# Singlet and triplet single-pole energies of two electrons with exact exchange

## Conventions and result

Two electrons move in the potential $v_{\rm nuc}$ of fixed nuclei, with a nonrelativistic, spin-independent Hamiltonian. Equations are in Hartree atomic units. The Kohn–Sham (KS) Hamiltonian $h_s=-\tfrac12\nabla^2+v_s$ has a complete set of real orthonormal orbitals, $h_s\phi_p=\epsilon_p\phi_p$. The lowest orbital $\phi_i$ is nodeless and doubly occupied, so the ground-state density is $n=2\phi_i^2$.

Indices $b,c$ run over the unoccupied orbitals, sums over them include the continuum, and $\omega_b=\epsilon_b-\epsilon_i$. We study the transition to a bound orbital $\phi_a$ with an isolated, nondegenerate level, and call $\omega=\omega_a$ the KS gap. For H₂ we take $\phi_i=1\sigma_g$ and $\phi_a=1\sigma_u$.

Coulomb integrals are written

$$
(pq|p'q')=\iint\frac{\phi_p(\mathbf r)\phi_q(\mathbf r)\,\phi_{p'}(\mathbf r')\phi_{q'}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',
$$

with $J_{pq}=(pp|qq)$ and $K=(ia|ia)$. The electrostatic potential of one electron in the occupied orbital is

$$
w(\mathbf r)=\int\frac{\phi_i(\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad w_{pq}=\langle\phi_p|w|\phi_q\rangle=(pq|ii).
$$

Both routes below give, to first order in the electron–electron interaction, the singlet and triplet excitation energies

$$
\boxed{\;\Omega_S=\omega+K,\qquad \Omega_T=\omega-K\;}\tag{1}
$$

In terms of the Fourier transform $\tilde\rho(\mathbf k)$ of the transition density $\phi_i\phi_a$,

$$
K=\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde\rho(\mathbf k)|^2>0 .
$$

Equation (1) therefore puts the triplet below the singlet by twice the integral $K$, with the KS gap midway between them.

## Route 1: linear response and the Casida equation

This route finds the frequencies at which the spin densities can oscillate without a driving field.

### The kernel

Exact exchange means the Fock exchange energy evaluated with the KS orbitals. With one electron in each spin channel $\sigma$, the Fock sum has a single term per spin, and that term depends on the orbital through its density $n_\sigma$:

$$
E_x=-\frac12\sum_\sigma\iint\frac{n_\sigma(\mathbf r)\,n_\sigma(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
$$

The exchange kernel is the second derivative of $E_x$ with respect to $n_\sigma(\mathbf r)$ and $n_{\sigma'}(\mathbf r')$. Adding the Hartree kernel $1/|\mathbf r-\mathbf r'|$, which is the same for all spin pairs, gives the Hartree-exchange kernel:

$$
f_x^{\sigma\sigma'}=-\frac{\delta_{\sigma\sigma'}}{|\mathbf r-\mathbf r'|},\qquad
f_{Hx}^{\sigma\sigma'}=\frac{1-\delta_{\sigma\sigma'}}{|\mathbf r-\mathbf r'|}.\tag{2}
$$

Exchange cancels the Hartree term for equal spins, so each electron feels the field of the other. We omit correlation, which makes the ground-state potential $v_s=v_{\rm nuc}+w$. We also evaluate the potential at the instantaneous spin densities, which is the adiabatic approximation.

### The linearised equations

A small disturbance obeys

$$
\mathrm i\,\partial_t\psi_\sigma=(h_s+\delta v_\sigma)\psi_\sigma,\qquad
\delta v_\sigma(\mathbf r,t)=\sum_{\sigma'}\int f_{Hx}^{\sigma\sigma'}(\mathbf r,\mathbf r')\,\delta n_{\sigma'}(\mathbf r',t)\,d^3r' .
$$

We look for a mode of frequency $\Omega$ with small real amplitudes $X$ and $Y$:

$$
\psi_\sigma=e^{-\mathrm i\epsilon_it}\Big[\phi_i+\sum_b\big(X_{b\sigma}e^{-\mathrm i\Omega t}+Y_{b\sigma}e^{\mathrm i\Omega t}\big)\phi_b\Big].
$$

By normalisation, a first-order component along $\phi_i$ is a pure phase. It leaves the density unchanged and has been dropped. The density change is

$$
\delta n_\sigma=\big(e^{-\mathrm i\Omega t}+e^{\mathrm i\Omega t}\big)\sum_b(X_{b\sigma}+Y_{b\sigma})\,\phi_i\phi_b .
$$

Project the equation of motion on $\phi_b$, keep terms linear in the amplitudes, and collect the coefficients of $e^{-\mathrm i\Omega t}$ and $e^{\mathrm i\Omega t}$ separately. With $\bar\sigma$ the spin opposite to $\sigma$, the kernel (2) gives

$$
\begin{aligned}
\Omega X_{b\sigma}&=\omega_bX_{b\sigma}+\sum_c(ib|ic)\,(X_{c\bar\sigma}+Y_{c\bar\sigma}),\\
-\Omega Y_{b\sigma}&=\omega_bY_{b\sigma}+\sum_c(ib|ic)\,(X_{c\bar\sigma}+Y_{c\bar\sigma}).
\end{aligned}\tag{3}
$$

### Spin separation

Equations (3) are unchanged when the two spins are interchanged. The modes can thus be chosen with $X_{b\downarrow}=\eta X_{b\uparrow}$ and $Y_{b\downarrow}=\eta Y_{b\uparrow}$, where $\eta=\pm1$. Equal amplitudes, $\eta=+1$, form a singlet excitation. Opposite amplitudes, $\eta=-1$, form the triplet component with zero spin projection.

Dropping the spin label, we take the difference and the sum of the two equations:

$$
\begin{aligned}
\Omega\,(X_b+Y_b)&=\omega_b\,(X_b-Y_b),\\
\Omega\,(X_b-Y_b)&=\omega_b\,(X_b+Y_b)+2\eta\sum_c(ib|ic)\,(X_c+Y_c).
\end{aligned}
$$

Eliminating $X_b-Y_b$ and setting $F_b=(X_b+Y_b)/\sqrt{\omega_b}$ gives the Casida equation,

$$
\sum_c\Big[\omega_b^2\,\delta_{bc}+2\eta\sqrt{\omega_b\omega_c}\,(ib|ic)\Big]F_c=\Omega^2F_b.\tag{4}
$$

### The single-pole limit

To count orders, multiply the kernel by a parameter $\lambda$ while holding the orbitals and their energies fixed. The matrix in (4) is symmetric and its unperturbed eigenvalue $\omega^2$ is nondegenerate, so Rayleigh–Schrödinger perturbation theory gives

$$
\Omega^2=\omega^2+2\eta\lambda\,\omega K+4\lambda^2\sum_{b\ne a}\frac{\omega\,\omega_b\,(ia|ib)^2}{\omega^2-\omega_b^2}+O(\lambda^3).
$$

Expanding the positive square root,

$$
\Omega=\omega+\eta\lambda K+\lambda^2\left[-\frac{K^2}{2\omega}+2\sum_{b\ne a}\frac{\omega_b\,(ia|ib)^2}{\omega^2-\omega_b^2}\right]+O(\lambda^3).\tag{5}
$$

The single-pole approximation keeps the terms through first order, in which no other transition appears. Setting $\lambda=1$ then gives $\Omega=\omega+\eta K$, which is (1).

## Route 2: Görling–Levy perturbation theory

This route calculates energies of stationary two-electron states and subtracts them. It takes neither the exchange functional nor the kernel as input.

### The Hamiltonian at fixed density

Scale the interaction by $\lambda$, and choose the local potential $v_\lambda$ so that the ground-state density stays equal to $n$:

$$
H_\lambda=\sum_{j=1}^2\Big[-\tfrac12\nabla_j^2+v_\lambda(\mathbf r_j)\Big]+\frac{\lambda}{r_{12}},\qquad r_{12}=|\mathbf r_1-\mathbf r_2| .
$$

At $\lambda=0$ this potential is $v_s$. Write $v_\lambda=v_s-\lambda u+O(\lambda^2)$, with $u$ still unknown. Then $H_\lambda=H_0+\lambda V+O(\lambda^2)$, where

$$
H_0=h_s(1)+h_s(2),\qquad V=\frac1{r_{12}}-u(\mathbf r_1)-u(\mathbf r_2).\tag{6}
$$

The ground state and the singly excited states of $H_0$ have the spatial parts

$$
\Phi_0=\phi_i(1)\phi_i(2),\qquad
\Phi_b^\pm=\frac{\phi_i(1)\phi_b(2)\pm\phi_b(1)\phi_i(2)}{\sqrt2}.
$$

Antisymmetry pairs $\Phi_0$ and $\Phi_b^+$ with the singlet spin function, and $\Phi_b^-$ with the three triplet spin functions. Since $V$ does not act on spin, it has no matrix elements between states with different spin functions.

### The density constraint fixes the potential

The perturbation couples the ground state to a singly excited singlet through

$$
\langle\Phi_b^+|V|\Phi_0\rangle=\sqrt2\,\big[(ib|ii)-u_{bi}\big]=\sqrt2\,(w_{bi}-u_{bi}).
$$

The first-order ground state therefore contains $\Phi_b^+$ with the coefficient $-\lambda\sqrt2\,(w_{bi}-u_{bi})/\omega_b$.

The density operator $\hat n$ is a one-body operator. Its matrix element between $\Phi_0$ and a doubly excited state vanishes, while $\langle\Phi_0|\hat n(\mathbf r)|\Phi_b^+\rangle=\sqrt2\,\phi_i\phi_b$. Adding the bra and ket contributions, the first-order density change is

$$
\delta n(\mathbf r)=-4\lambda\,\phi_i(\mathbf r)\sum_b\frac{w_{bi}-u_{bi}}{\omega_b}\,\phi_b(\mathbf r).\tag{7}
$$

This must vanish everywhere. Because $\phi_i$ has no nodes and the $\phi_b$ are linearly independent, $u_{bi}=w_{bi}$ for every $b$. The function $(u-w)\phi_i$ is then orthogonal to all unoccupied orbitals, and by completeness it is a multiple of $\phi_i$. Hence $u-w$ is a constant. A constant shifts all levels equally, so we set it to zero:

$$
u=w,\qquad u_{ii}=J_{ii},\qquad u_{aa}=J_{ia}.\tag{8}
$$

### First-order energies

In the ground state, the repulsion has the expectation value $J_{ii}$ and the two one-body terms contribute $-2u_{ii}$. Through first order,

$$
E_0=2\epsilon_i+\lambda\,(J_{ii}-2u_{ii})=2\epsilon_i-\lambda J_{ii}.
$$

The four states built from $\Phi_a^\pm$ share the unperturbed energy $\epsilon_i+\epsilon_a$, and we require that no other configuration has this energy. They carry four orthogonal spin functions, so $V$ is diagonal among them. Degenerate perturbation theory reduces to the expectation values

$$
\langle\Phi_a^\pm|r_{12}^{-1}|\Phi_a^\pm\rangle=J_{ia}\pm K,\qquad
\langle\Phi_a^\pm|u(\mathbf r_1)+u(\mathbf r_2)|\Phi_a^\pm\rangle=J_{ii}+J_{ia}.
$$

The direct integral $J_{ia}$ cancels in their difference, leaving

$$
E_\pm=\epsilon_i+\epsilon_a+\lambda\,(\pm K-J_{ii}).
$$

Subtracting $E_0$ removes $J_{ii}$ as well:

$$
E_\pm-E_0=\omega\pm\lambda K+O(\lambda^2).\tag{9}
$$

Truncating at first order and setting $\lambda=1$ gives (1) again. The gap lies midway because, by (8), the KS level $\epsilon_a$ already contains the direct repulsion of the electron left in $\phi_i$.

## What each route assumes

Both routes use a closed-shell ground state with one spatial orbital, a local KS potential and a spin-independent Hamiltonian. The single occupied orbital is what reduces $E_x$ to a self-interaction term in Route 1 and gives $u=w$ in Route 2.

| | Route 1 | Route 2 |
|---|---|---|
| Excitation energy | Frequency of a free density oscillation | Difference of two stationary energies |
| Input for the interaction | Adiabatic exchange functional, with correlation omitted | A potential $v_\lambda$ that holds the density fixed, exists and can be expanded in $\lambda$ |
| Reference potential | Self-consistent $v_{\rm nuc}+w$ | KS potential of the density held fixed |
| Nondegeneracy | No other single transition at $\omega$ | No other configuration, singly or doubly excited, at $\epsilon_i+\epsilon_a$ |
| Truncation | First order in the kernel | First order in the coupling constant |

**Agreement of the routes.** Equations (5) and (9) have the same first-order term as expressions in the orbitals, so they give the same numbers when supplied with the same $v_s$. For $v_s=v_{\rm nuc}+w$, the operator $H_0+V$ of (6) is the electronic Hamiltonian of the molecule. Equation (1) then equals the difference between its expectation values in $\Phi_a^\pm$ and in $\Phi_0$.

**Range of the midpoint rule.** The second-order term in (5) does not depend on $\eta$. Within Route 1 it shifts singlet and triplet together, moving their midpoint away from $\omega$ and leaving their splitting unchanged at that order. Dropping it requires the bracket in (5) to be small compared with $K$.

If (4) is restricted to the transition $i\to a$ and the square root is left unexpanded, the frequencies are

$$
\Omega_\eta=\sqrt{\omega^2+2\eta\,\omega K}.\tag{10}
$$

Here $\omega^2$ lies midway between the squared frequencies. For $K<\omega/2$ both roots are real, and their binomial series, which begin with (1), converge. For $K>\omega/2$ the triplet root is imaginary.

## A model of H₂ at its equilibrium distance

Place one normalised Gaussian $\chi_{A,B}=(2\beta/\pi)^{3/4}e^{-\beta|\mathbf r-\mathbf R_{A,B}|^2}$ on each of two protons a distance $R$ apart. The exponent is an assumed parameter, $\beta$ = 0.4 in atomic units, and all numbers below belong to this model. With the overlap $S=e^{-\beta R^2/2}$, inversion symmetry fixes the orbitals:

$$
\phi_i=\frac{\chi_A+\chi_B}{\sqrt{2(1+S)}},\qquad \phi_a=\frac{\chi_A-\chi_B}{\sqrt{2(1-S)}}.
$$

The products $\chi_A^2$ and $\chi_B^2$ are unit Gaussian charges on the nuclei, and $\chi_A\chi_B$ is $S$ times such a charge at the bond centre. One unit charge creates the potential $U(d)=\operatorname{erf}(\sqrt{2\beta}\,d)/d$ at distance $d$. Two of them repel with the energy $G(d)=\operatorname{erf}(\sqrt\beta\,d)/d$. Values at $d=0$ are the limits.

The matrix elements of $h=-\tfrac12\nabla^2+v_{\rm nuc}$ are

$$
h_{AA}=\tfrac32\beta-U(0)-U(R),\qquad h_{AB}=S\big[\tfrac12\beta(3-\beta R^2)-2U(R/2)\big],
$$

so that $h_{ii}=(h_{AA}+h_{AB})/(1+S)$ and $h_{aa}=(h_{AA}-h_{AB})/(1-S)$. Summing the repulsions between the Gaussian charges gives

$$
J_{ii}=\frac{(1+2S^2)G(0)+G(R)+4S\,G(R/2)}{2(1+S)^2},
$$

$$
J_{ia}=\frac{(1-2S^2)G(0)+G(R)}{2(1-S^2)},\qquad K=\frac{G(0)-G(R)}{2(1-S^2)}.
$$

The ground-state energy $2h_{ii}+J_{ii}+1/R$ has its minimum at $R$ = 1.51 bohr. With $v_s=v_{\rm nuc}+w$, the KS levels are $\epsilon_i=h_{ii}+J_{ii}$ and $\epsilon_a=h_{aa}+J_{ia}$. At the minimum they give $\omega$ = 14.88 eV, and $K$ = 3.83 eV. The ratio of $K$ to $\omega/2$ is 0.515, so both roots in (10) are real.

| Formula | Triplet (eV) | Singlet (eV) | Midpoint (eV) |
|---|---|---|---|
| Single pole, Eq. (1) | 11.05 | 18.71 | 14.88 |
| Unexpanded root, Eq. (10) | 10.37 | 18.31 | 14.34 |

The midpoint of the unexpanded roots lies 0.54 eV below the KS gap. The model has a single unoccupied orbital, so the sum in (5) is empty, and the second-order term $K^2/(2\omega)$ accounts for 0.49 eV of this shift.

The unexpanded singlet and triplet roots leave the KS gap along the straight single-pole lines $\omega\pm\lambda K$ and then both bend below them, so their midpoint sinks below $\omega$ as the coupling grows. The energies are plotted against the factor $\lambda$ that multiplies the kernel, with $\omega$ = 14.88 eV and $K$ = 3.83 eV held fixed. The triplet root departs more strongly from its line and reaches zero at $\lambda$ = 1.94, beyond the full interaction marked by the vertical line.

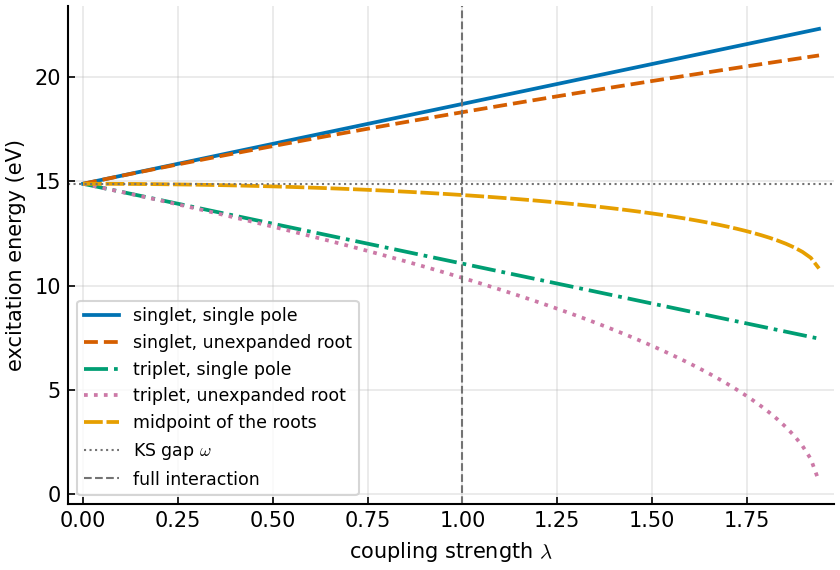

For Route 2, we diagonalise $H_0+\lambda V$ among the four products of $\phi_i$ and $\phi_a$ at $\lambda$ = 0.0001. The quotient $(E_\pm-E_0-\omega)/\lambda$ is 3.83 eV for the singlet and -3.83 eV for the triplet, reproducing the slopes $+K$ and $-K$ of (5) and (9).